Dear colleague,

The largest Berry curvatures and metric components of a chaotic spectrum come from pairs of levels that nearly touch, and level repulsion fixes how often that happens. Below I derive the resulting power laws with their prefactors, and then evaluate one for a model of your gate-defined semiconductor quantum dot in a magnetic field, with two gate voltages as parameters.

\section*{Premises and conventions}

The Hamiltonian is an $N\times N$ matrix with $N\ge 2$,
\begin{equation}
H(\lambda_1,\lambda_2)=H_0+\lambda_1W_1+\lambda_2W_2 ,
\end{equation}
studied at $\lambda_1=\lambda_2=0$. The matrices $H_0,W_1,W_2$ are independent draws from Gaussian ensembles of the same symmetry class: real symmetric (GOE, $\beta=1$) or complex Hermitian (GUE, $\beta=2$). An off-diagonal element of $W_j$ has mean zero and mean square modulus $\sigma_j^2$. The eigenvalues of $H_0$ have joint density proportional to $\prod_{i<j}|E_i-E_j|^\beta\exp(-\sum_iE_i^2/w^2)$, with an energy scale $w$.

I follow a level $n$ that lies at $E_n=0$, the centre of the spectrum. Setting one eigenvalue to zero in the joint density gives the conditional density of the other $N-1$ energies $x_m$:
\begin{equation}
p(x)\propto\prod_m|x_m|^\beta e^{-x_m^2/w^2}\prod_{l<m}|x_l-x_m|^\beta .
\label{eq:cond}
\end{equation}
The symbol $\sim$ means that the ratio of the two sides tends to one. P denotes a probability and E an expectation.

\section*{Metric and curvature as sums over levels}

Differentiate $H|n\rangle=E_n|n\rangle$ with respect to $\lambda_j$ and project on $\langle m|$ with $m\neq n$:
\begin{equation}
\langle m|\partial_jn\rangle=\frac{\langle m|W_j|n\rangle}{E_n-E_m}.
\label{eq:pert}
\end{equation}
The fidelity susceptibility $\chi$ is defined by $|\langle n(0)|n(\delta\lambda_1)\rangle|^2=1-\chi\,\delta\lambda_1^2+O(\delta\lambda_1^3)$. The lost weight sits in the states $m\ne n$, so $\chi=\sum_{m\neq n}|\langle m|\partial_1n\rangle|^2$. This is the component $g_{11}$ of the quantum metric.

For the curvature I use $A_j=i\langle n|\partial_jn\rangle$ and $\Omega=\partial_1A_2-\partial_2A_1=-2\,\mathrm{Im}\langle\partial_1n|\partial_2n\rangle$. Inserting a complete set of states, the term $m=n$ is real, because $\langle n|\partial_jn\rangle$ is imaginary, and it drops out. With $v_{j,m}=\langle n|W_j|m\rangle$ and $E_n=0$, equation \eqref{eq:pert} gives
\begin{equation}
\chi=\sum_{m\ne n}\frac{|v_{1,m}|^2}{x_m^2},\qquad
\Omega=\sum_{m\ne n}\frac{-2\,\mathrm{Im}(v_{1,m}v_{2,m}^*)}{x_m^2}.
\label{eq:sums}
\end{equation}
For $\beta=1$ all $v_{j,m}$ can be taken real, so $\Omega=0$. The curvature therefore needs $\beta=2$.

Both sums have the form $F=\sum_ma_m/x_m^2$. The law of $W_j$ is unchanged by a rotation to the eigenbasis of $H_0$, and $W_j$ is independent of $H_0$. Hence the $a_m$ are independent of one another and of the energies, are identically distributed, and have finite moments of every order.

\section*{One close neighbour}

Let $g(s)$ be the density of other levels at energy $s$, given the level at zero. Integrating \eqref{eq:cond} over all energies but one yields
\begin{equation}
g(s)=|s|^\beta r(s),\qquad r(0)=r_0>0,
\label{eq:rep}
\end{equation}
where $r$ is continuous and bounded, since what multiplies $|s|^\beta$ is a Gaussian times an integral that grows at most as a power of $s$. At $s=0$ its integrand is non-negative and not identically zero.

Write $T_m=|a_m|/x_m^2$ and $k=(\beta+1)/2$. The expected number of terms above $Y$ is
\begin{align}
\sum_m\mathrm P(T_m>Y)&=\int_{-\infty}^{\infty}|s|^\beta r(s)\,\mathrm P(|a|>Ys^2)\,ds\nonumber\\
&=Y^{-k}\int_{-\infty}^{\infty}|u|^\beta r(uY^{-1/2})\,\mathrm P(|a|>u^2)\,du ,
\end{align}
with $s=uY^{-1/2}$. Because $r$ is bounded and $\mathrm P(|a|>u^2)$ falls faster than any power, dominated convergence lets me replace $r$ by $r_0$ as $Y\to\infty$. The remaining integral follows from $\int_0^\infty u^\beta\,\mathrm P(|a|^{1/2}>u)\,du=\mathrm E|a|^{k}/(\beta+1)$, so
\begin{equation}
\sum_m\mathrm P(T_m>Y)\sim C\,Y^{-k},\qquad
C=\frac{2r_0}{\beta+1}\,\mathrm E|a|^{k}.
\label{eq:single}
\end{equation}

\section*{Why the other levels do not change the tail}

For $N=2$ the sum has one term and \eqref{eq:single} is already the answer. For $N\ge3$, I bound the chance that two terms are large together. The joint density of two energies $x,y$ obtained from \eqref{eq:cond} is at most $K|x|^\beta|y|^\beta|x-y|^\beta$ with a constant $K$: the factors involving a third energy $z$ satisfy $|z-x|\le(1+|z|)(1+|x|)$, so integrating over the remaining energies leaves at most a polynomial in $|x|,|y|$, which the Gaussian in $x,y$ keeps bounded. Rescaling both energies by $(\delta X)^{-1/2}$ then gives, for fixed $\delta>0$,
\begin{equation}
\mathrm P(T_l>\delta X,\;T_m>\delta X)=O\!\left(X^{-(3\beta+2)/2}\right).
\label{eq:pair}
\end{equation}
Compared with $X^{-k}$ this is smaller by a factor of order $X^{-(2\beta+1)/2}$.

Let $T$ be the largest $T_m$. By the Bonferroni inequalities, $\mathrm P(T>Y)$ differs from the sum in \eqref{eq:single} by at most the sum of pair probabilities, so $\mathrm P(T>Y)\sim CY^{-k}$ as well.

Now choose $0<\varepsilon<1$ and $\delta=\varepsilon/(N-2)$, and let $B$ be the event that at least two terms exceed $\delta X$. Outside $B$, all terms except the largest add up to at most $\varepsilon X$ in modulus, whatever their signs. Therefore
\begin{equation}
\mathrm P\big(T>(1+\varepsilon)X\big)-\mathrm P(B)\le\mathrm P(|F|>X)\le\mathrm P\big(T>(1-\varepsilon)X\big)+\mathrm P(B).
\end{equation}
Multiply by $X^k$ and let $X\to\infty$. By \eqref{eq:pair} the terms with $B$ vanish, and the outer bounds tend to $C(1\pm\varepsilon)^{-k}$. Since $\varepsilon$ is arbitrary,
\begin{equation}
\boxed{\;\mathrm P(|F|>X)\sim C\,X^{-(\beta+1)/2}\;}
\label{eq:tail}
\end{equation}
For any fixed $b>1$, the probability of the bin $[X,bX]$ is then asymptotic to the integral over that bin of
\begin{equation}
\tfrac{\beta+1}{2}\,C\,X^{-(\beta+3)/2}.
\label{eq:dens}
\end{equation}
In this binned sense the density of $\chi$ has the tail $\chi^{-2}$ for GOE and $\chi^{-5/2}$ for GUE, and the GUE curvature has the tail $|\Omega|^{-5/2}$.

\section*{Prefactors}

For $\chi$ in the GOE, $k=1$ and $\mathrm E|a|=\sigma_1^2$, so $C=r_0\sigma_1^2$. In the GUE, $|v_{1,m}|^2$ is exponentially distributed with mean $\sigma_1^2$. Hence $\mathrm E|a|^{3/2}=\Gamma(5/2)\,\sigma_1^3=\tfrac{3\sqrt\pi}{4}\sigma_1^3$ and
\begin{equation}
C_\chi=\frac{\sqrt\pi}{2}\,r_0\,\sigma_1^3 .
\label{eq:cchi}
\end{equation}

For the curvature, fix $v_{1,m}$ first. The phase of $v_{2,m}$ is uniform, so $a_m$ is Gaussian with variance $2\sigma_2^2|v_{1,m}|^2$. Averaging its characteristic function over the exponential law of $|v_{1,m}|^2=\sigma_1^2t$ gives
\begin{equation}
\mathrm E\,e^{iqa}=\int_0^\infty e^{-t}e^{-q^2\sigma_1^2\sigma_2^2t}\,dt=\frac{1}{1+q^2\sigma_1^2\sigma_2^2}.
\end{equation}
This is the characteristic function of the density $e^{-|a|/(\sigma_1\sigma_2)}/(2\sigma_1\sigma_2)$. So $|a|$ is exponential with mean $\sigma_1\sigma_2$, and
\begin{equation}
C_\Omega=\frac{\sqrt\pi}{2}\,r_0\,(\sigma_1\sigma_2)^{3/2}.
\label{eq:comega}
\end{equation}

A case you can check by hand is $N=2$, $\beta=2$. There $g(s)=2s^2e^{-s^2/w^2}/(\sqrt\pi\,w^3)$, and direct integration gives $\mathrm P(\chi>X)=(1+w^2X/\sigma_1^2)^{-3/2}$. Its leading term $(\sigma_1/w)^3X^{-3/2}$ agrees with \eqref{eq:cchi} for $r_0=2/(\sqrt\pi\,w^3)$.

The probability $\mathrm P(\chi>X)$ for this case, $N=2$ and $\beta=2$, is plotted against the scaled threshold $w^2X/\sigma_1^2$, together with its leading term. The exact curve bends away from the power law at small thresholds, where the leading term even exceeds one, and the two merge at large thresholds. At $w^2X/\sigma_1^2=$ 10 the leading term is still too large by 15 per cent.

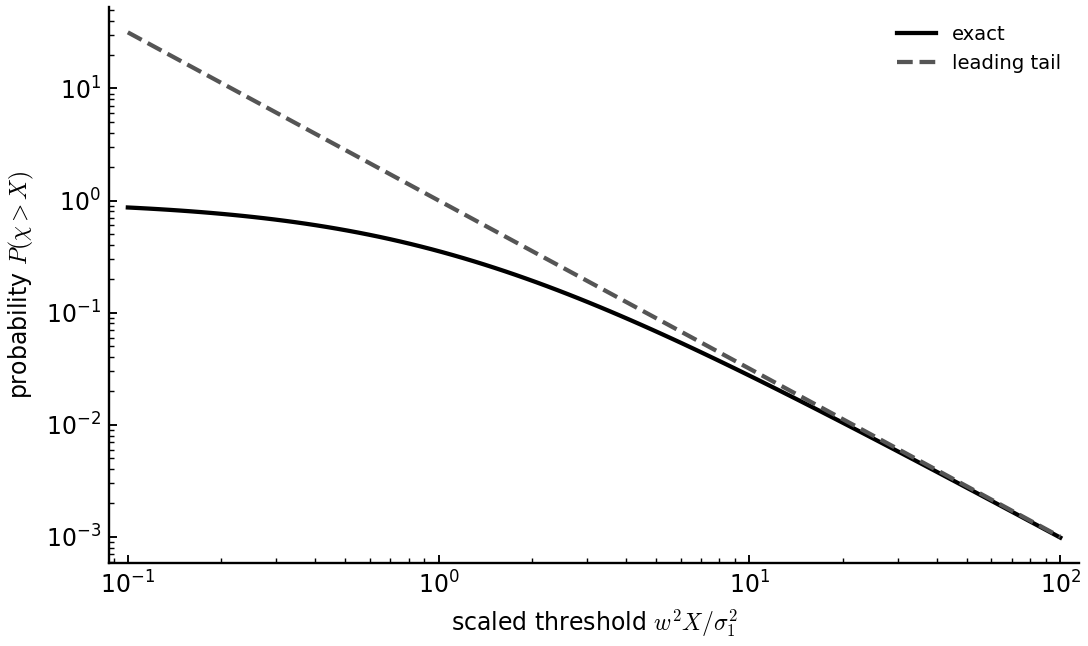

\section*{The repulsion constant of the GUE}

For general $N$, take the normalised oscillator functions $\varphi_j(x)=H_j(x)e^{-x^2/2}/(2^jj!\sqrt\pi)^{1/2}$ and $K(x,y)=\sum_{j=0}^{N-1}\varphi_j(x)\varphi_j(y)$. The Gaudin--Mehta formula for $\beta=2$ gives, in units $w=1$,
\begin{equation}
g(s)=K(s,s)-\frac{K(0,s)^2}{K(0,0)}=s^2\sum_{j=0}^{N-1}\varphi_j'(0)^2+O(s^3),
\end{equation}
where parity, $\varphi_j(0)\varphi_j'(0)=0$, removes the other second-order contribution. Thus $r_0=\sum_j\varphi_j'(0)^2$, while the mean spacing at the centre is $\Delta=1/K(0,0)$.

Let $N=2M+1$ and $b_j=\binom{2j}{j}/4^j$. Then $\varphi_{2j}(0)^2=b_j/\sqrt\pi$, and $H_j'=2jH_{j-1}$ gives $\varphi_{2j+1}'(0)^2=2(2j+1)b_j/\sqrt\pi$. Induction with $b_{M+1}=b_M(2M+1)/(2M+2)$ proves
\begin{equation}
\sum_{j=0}^{M}b_j=(2M+1)b_M,\qquad
\sum_{j=0}^{M-1}(2j+1)b_j=\frac{2M(2M+1)}{3}\,b_M .
\end{equation}
The dimensionless repulsion constant is therefore
\begin{equation}
\kappa=r_0\Delta^3=\frac{4\pi M}{3(2M+1)^2b_M^2}\;\longrightarrow\;\frac{\pi^2}{3}\qquad(M\to\infty),
\label{eq:kappa}
\end{equation}
the limit following from Stirling's formula, $Mb_M^2\to1/\pi$.

\section*{Which averages exist}

For $p>0$, $\mathrm E|F|^p=\int_0^\infty pX^{p-1}\,\mathrm P(|F|>X)\,dX$. By \eqref{eq:tail} this is finite if and only if $p<(\beta+1)/2$.

In the GOE the mean of $\chi$ diverges logarithmically: capped at $\Lambda$, it obeys $\mathrm E\min(\chi,\Lambda)\sim r_0\sigma_1^2\ln\Lambda$. In the GUE the mean of $\chi$ is finite and its variance infinite. The GUE curvature has a finite mean, which is zero because $a_m$ and $-a_m$ have the same law, and an infinite variance: $\mathrm E\min(\Omega^2,\Lambda^2)\sim4C_\Omega\Lambda^{1/2}$. A sample variance of curvatures thus has no finite expectation to settle on, so I suggest that you fit the tail instead.

\section*{Numbers for a model quantum dot}

Take $\lambda_1,\lambda_2$ as the voltages on two gates, and model the dot in its magnetic field by the GUE with an assumed 101 levels. The assumed mean spacing at the centre is $\Delta=$ 0.05 meV, and the assumed gate couplings are $\sigma_1=$ 2 meV/V and $\sigma_2=$ 3 meV/V. Equation \eqref{eq:kappa} gives $\kappa=$ 3.241, and the natural curvature scale is $\sigma_1\sigma_2/\Delta^2=$ 2400 V$^{-2}$.

How often does the curvature exceed $X=$ 2.5 × 10⁵ V$^{-2}$ in modulus? From \eqref{eq:tail} and \eqref{eq:comega}, the leading tail term is
\begin{equation}
\mathrm P(|\Omega|>X)\simeq\frac{\sqrt\pi}{2}\,\kappa\left(\frac{\sigma_1\sigma_2}{\Delta^2X}\right)^{3/2},
\end{equation}
which equals 0.00270, or one draw in about 370. A single neighbour with the mean value $|a|=\sigma_1\sigma_2$ reaches this threshold at a distance $\sqrt{\sigma_1\sigma_2/X}=$ 0.00490 meV, less than a fifth of the mean spacing. With a threshold four times higher, the tail term falls by a factor of eight, to 3.38 × 10⁻⁴.